# Lower bound on the confinement energy of a wire

**Student:** You claim that one formula bounds the confinement energy of a wire from below, whatever the shape of its cross-section. What exactly is assumed?

**Lecturer:** Five premises.

1. The electron sits in a single parabolic valley. The wire runs along $x$, and $x,y,z$ are principal axes of the mass tensor, with transverse masses $m_y$ and $m_z$.
2. The potential is constant inside the wire and is taken as zero.
3. The walls are hard: $\psi=0$ on the boundary.
4. The cross-section $\Omega$ is bounded and connected, with area $A$. Its boundary consists of finitely many closed curves, smooth except for finitely many corners, whose opening angles lie strictly between $0$ and $2\pi$. Holes are allowed.
5. Energies are measured from the valley minimum, at zero wavevector along the wire.

The transverse equation is then

$$-\frac{\hbar^2}{2}\left(\frac{1}{m_y}\frac{\partial^2}{\partial y^2}+\frac{1}{m_z}\frac{\partial^2}{\partial z^2}\right)\psi=E\psi .$$

For its lowest level $E_1$ I shall prove

$$\boxed{E_1\ \ge\ \frac{\pi j_{01}^2\hbar^2}{2A\sqrt{m_ym_z}}}$$

where $j_{01}$ is the first positive zero of the Bessel function $J_0$; its value is 2.4048.

## Removing the anisotropy

**Student:** Two different masses and an arbitrary shape. Why should the geometric mean of the masses appear?

**Lecturer:** Because a stretch that preserves area makes the masses equal. Set $m_0=\sqrt{m_ym_z}$ and

$$u=y\sqrt{m_y/m_0},\qquad v=z\sqrt{m_z/m_0}.$$

By the chain rule, $\partial_y^2=(m_y/m_0)\,\partial_u^2$ and $\partial_z^2=(m_z/m_0)\,\partial_v^2$. The factors $m_y$ and $m_z$ cancel, which leaves

$$-\frac{\hbar^2}{2m_0}\left(\partial_u^2+\partial_v^2\right)\psi=E\psi .$$

The Jacobian is $\sqrt{m_ym_z}/m_0=1$, so the image $D$ of $\Omega$ also has area $A$. Hence $E_1=\hbar^2\lambda_1/(2m_0)$, where $\lambda_1$ is the lowest eigenvalue of $-\nabla^2$ on $D$ with $\psi=0$ on its boundary. What remains to be shown is

$$\lambda_1\ge\lambda_*,\qquad \lambda_*=\frac{\pi j_{01}^2}{A}.$$

This is the Faber–Krahn inequality in the plane.

**Student:** Naming it doesn't convince me. Prove it.

## Slicing the wavefunction by height

**Lecturer:** I use these facts about the lowest state on $D$: it can be chosen positive, it is real-analytic inside $D$, and it is continuous up to the boundary, where it vanishes. Let $M$ be its maximum. For $0\le t\le M$ let $\mu(t)$ be the area of the region where $\psi>t$. Thus $\mu(0)=A$ and $\mu(M)=0$.

By Sard's theorem, for almost every $t$ in $(0,M)$ the level set $\psi=t$ consists of smooth closed curves on which $\nabla\psi\neq0$. They bound the region $\psi>t$. Let $\ell(t)$ be their total length and define

$$p(t)=\oint_{\psi=t}\frac{dl}{|\nabla\psi|}>0 .$$

The strip between the heights $t$ and $t+dt$ has local width $dt/|\nabla\psi|$. The coarea formula is the integrated form of this statement.

**Student:** What if $\psi$ has a flat plateau? Then area would disappear at a single height.

**Lecturer:** Since $\psi$ is analytic and not constant, its critical points have zero area. The coarea formula therefore accounts for all the area:

$$\mu(t)=\int_t^M p(s)\,ds .$$

So $\mu$ is absolutely continuous and $\mu'=-p$ almost everywhere. The same formula gives

$$\int_D\psi^2\,du\,dv=\int_0^M t^2p\,dt,\qquad
\int_D|\nabla\psi|^2\,du\,dv=\int_0^M\left(\oint_{\psi=t}|\nabla\psi|\,dl\right)dt .$$

Now two inequalities enter. Cauchy–Schwarz on the level curves gives

$$\ell^2\le p\oint_{\psi=t}|\nabla\psi|\,dl .$$

The isoperimetric inequality gives $\ell^2\ge4\pi\mu$. It also covers regions with several pieces or holes when $\ell$ counts the whole boundary. Together they yield

$$\int_D|\nabla\psi|^2\,du\,dv\ \ge\ \int_0^M\frac{4\pi\mu}{p}\,dt. \tag{1}$$

The shape of $D$ has dropped out. What is left is a problem for the single function $\mu(t)$.

## Where the Bessel function comes from

**Student:** But $\mu(t)$ is still unknown. How can you get a definite number from it?

**Lecturer:** By comparison with a disc of the same area. Let $s$ denote an enclosed area and define

$$f(s)=J_0\!\left(j_{01}\sqrt{s/A}\right),\qquad w(s)=-\frac{f'(s)}{f(s)}\quad(0\le s<A).$$

In a disc of radius $R$ with $A=\pi R^2$, put $s=\pi r^2$. Then $d/dr=2\pi r\,d/ds$, and the radial Laplacian becomes

$$\frac1r\frac{d}{dr}\left(r\frac{df}{dr}\right)=4\pi\frac{d}{ds}\left(s\frac{df}{ds}\right).$$

Since $f=J_0(j_{01}r/R)$, Bessel's equation makes this equal to $-(j_{01}/R)^2f=-\lambda_*f$. Therefore

$$(4\pi sf')'=-\lambda_*f .$$

Differentiating $4\pi sw=-4\pi sf'/f$ now gives

$$(4\pi sw)'=-\frac{(4\pi sf')'}{f}+4\pi s\frac{f'^2}{f^2}=\lambda_*+4\pi sw^2. \tag{2}$$

For any real $q$ and any $p>0$, the square $(1-qp)^2/p\ge0$ expands to

$$\frac1p\ge2q-q^2p .$$

Choose $q=t\,w(\mu)$, multiply by $4\pi\mu$ and subtract $\lambda_*t^2p$:

$$\frac{4\pi\mu}{p}-\lambda_*t^2p\ \ge\ 8\pi\mu tw-t^2p\left(\lambda_*+4\pi\mu w^2\right).$$

By (2) and $\mu'=-p$, the right side is a total derivative:

$$\frac{4\pi\mu}{p}-\lambda_*t^2p\ \ge\ \frac{d}{dt}\left[4\pi\mu\,t^2w(\mu)\right]. \tag{3}$$

**Student:** Then everything hangs on the endpoints. At $t=0$ you have $\mu=A$, and there $f$ vanishes. Your $w$ blows up!

**Lecturer:** It does, so integrate from $\varepsilon>0$ first. Because $p>0$ almost everywhere, $\mu(\varepsilon)<A$. On the interval from $\varepsilon$ to $M$ the function $w(\mu)$ is then regular, and the bracket is absolutely continuous. At $t=M$ the bracket vanishes because $\mu=0$ and $w(0)$ is finite. Hence

$$\int_\varepsilon^M\left(\frac{4\pi\mu}{p}-\lambda_*t^2p\right)dt\ \ge\ -4\pi\mu(\varepsilon)\,\varepsilon^2w(\mu(\varepsilon)).$$

The zero of $f$ at $s=A$ is simple, so $(A-s)\,w(s)\to1$ as $s\to A$. We need $\varepsilon^2/(A-\mu(\varepsilon))\to0$. Cauchy–Schwarz supplies it:

$$\varepsilon^2=\left(\int_0^\varepsilon dt\right)^2\le\int_0^\varepsilon p\,dt\int_0^\varepsilon\frac{dt}{p}=\left(A-\mu(\varepsilon)\right)\int_0^\varepsilon\frac{dt}{p}.$$

The integral of $1/p$ near zero is finite: the right side of (1) is bounded by the finite gradient integral, and $\mu$ is close to $A$ there. Its part from $0$ to $\varepsilon$ therefore tends to zero, and so does the endpoint term. Letting $\varepsilon\to0$ gives

$$\int_0^M\frac{4\pi\mu}{p}\,dt\ge\lambda_*\int_0^Mt^2p\,dt=\lambda_*\int_D\psi^2\,du\,dv .$$

Multiplying the eigenvalue equation by $\psi$ and integrating by parts gives $\lambda_1\int_D\psi^2\,du\,dv=\int_D|\nabla\psi|^2\,du\,dv$. With (1), this proves $\lambda_1\ge\lambda_*$. Insert it in $E_1=\hbar^2\lambda_1/(2m_0)$ and the boxed bound follows.

## When equality holds

**Student:** A lower bound could still be too low for every shape. Is this one attained?

**Lecturer:** Yes, by a disc in the $(u,v)$ plane. There $J_0(j_{01}r/R)$ vanishes at the wall and has eigenvalue $j_{01}^2/R^2=\lambda_*$. The bound forbids a lower eigenvalue, so this is the lowest one.

Conversely, equality forces $\ell^2=4\pi\mu$ for almost every $t$, so almost every region $\psi>t$ is a disc. These discs grow as $t$ falls to zero, and their union is $D$. A growing family of discs with bounded area has an open disc as its union, so $D$ is a disc.

Going back to $y$ and $z$, with the origin at the centre, the disc $u^2+v^2<R^2$ becomes

$$m_yy^2+m_zz^2<m_0R^2 .$$

This is an ellipse with semi-axes

$$a=\sqrt{\frac A\pi}\left(\frac{m_z}{m_y}\right)^{1/4},\qquad
b=\sqrt{\frac A\pi}\left(\frac{m_y}{m_z}\right)^{1/4}$$

along $y$ and $z$. Their ratio is $a/b=\sqrt{m_z/m_y}$: the short axis lies along the heavy mass.

**Student:** Let me try to beat it with a rectangle of sides $L_y$ and $L_z$. I get

$$E_1=\frac{\pi^2\hbar^2}{2}\left(\frac{1}{m_yL_y^2}+\frac{1}{m_zL_z^2}\right)\ge\frac{\pi^2\hbar^2}{A\sqrt{m_ym_z}},$$

using the inequality between arithmetic and geometric means and $A=L_yL_z$.

**Lecturer:** Divide your minimum by the bound. The ratio is $2\pi/j_{01}^2$, which is 1.086. Even the best rectangle stays above the ellipse.

## An elliptical wire in two orientations

**Student:** If the bound contains only the area, turning an elliptical wire by a right angle leaves it unchanged. Does the energy stay the same too?

**Lecturer:** The bound stays; the energy need not. For an ellipse with any semi-axes $a$ along $y$ and $b$ along $z$, we can enclose $E_1$ between two explicit limits. Write

$$K=\hbar^2\left(\frac{1}{m_ya^2}+\frac{1}{m_zb^2}\right).$$

For the upper limit, use the variational principle with $\psi=J_0(j_{01}\rho)$, where $y=a\rho\cos\theta$ and $z=b\rho\sin\theta$. Then $\partial_y\psi=(\cos\theta/a)\,d\psi/d\rho$ and $\partial_z\psi=(\sin\theta/b)\,d\psi/d\rho$. The angular averages of $\cos^2\theta$ and $\sin^2\theta$ are $1/2$. Bessel's equation and integration by parts give

$$\int_0^1\left(\frac{d\psi}{d\rho}\right)^2\rho\,d\rho=j_{01}^2\int_0^1\psi^2\rho\,d\rho .$$

The energy of the trial function is therefore $j_{01}^2K/4$.

For the lower limit, enclose the ellipse in the rectangle with sides $2a$ and $2b$. The ellipse's ground state, extended by zero, is an admissible trial function for the rectangle, so the rectangle's level cannot be higher. Your formula with $L_y=2a$ and $L_z=2b$ gives $\pi^2K/8$. Thus

$$\frac{\pi^2}{8}K\le E_1\le\frac{j_{01}^2}{4}K .$$

**Student:** Put in numbers for a silicon wire.

**Lecturer:** Take a model of an elliptical silicon wire with an assumed heavy mass $m_y$ of 0.9 and an assumed light mass $m_z$ of 0.2, both in units of the free-electron mass. The energies below belong to this model. Let the semi-axes be 2 nm along $y$ and 4 nm along $z$. The area is 25.1 nm², and the bound is

$$E_1\ge\frac{\pi j_{01}^2\hbar^2}{2A\sqrt{m_ym_z}},$$

which evaluates to 64.92 meV. At this area, equality would require semi-axes of 1.94 nm along $y$ and 4.12 nm along $z$.

| Orientation | Lower limit on $E_1$ (meV) | Upper limit on $E_1$ (meV) |
|---|---|---|
| Short axis along heavy mass | 64.92, from the area bound | 65.03, from the trial function |
| Long axis along heavy mass | 124.0, from the rectangle | 145.4, from the trial function |

**Student:** So the two intervals do not overlap, although the area and the masses are the same.

**Lecturer:** Right. The lower limit of the turned wire is 1.91 times the upper limit of the first. The area bound holds for both orientations, and the first one nearly attains it: its energy exceeds the bound by at most 0.11 meV.

The upper limit touches the area bound at a single shape, the ellipse of equality, and rises on both sides of it; far enough from that shape, the rectangle gives the better lower limit. The limits on $E_1$ are plotted against the semi-axis $a$ along $y$, with the masses held at 0.9 and 0.2 free-electron masses and the area at 25.1 nm², so that $b=A/(\pi a)$. The vertical lines mark the two orientations in the table.

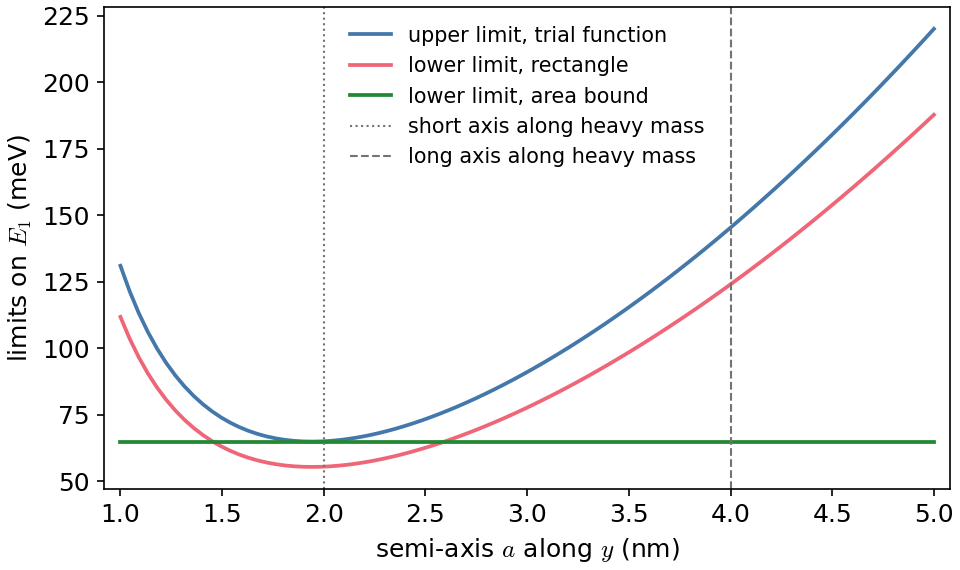

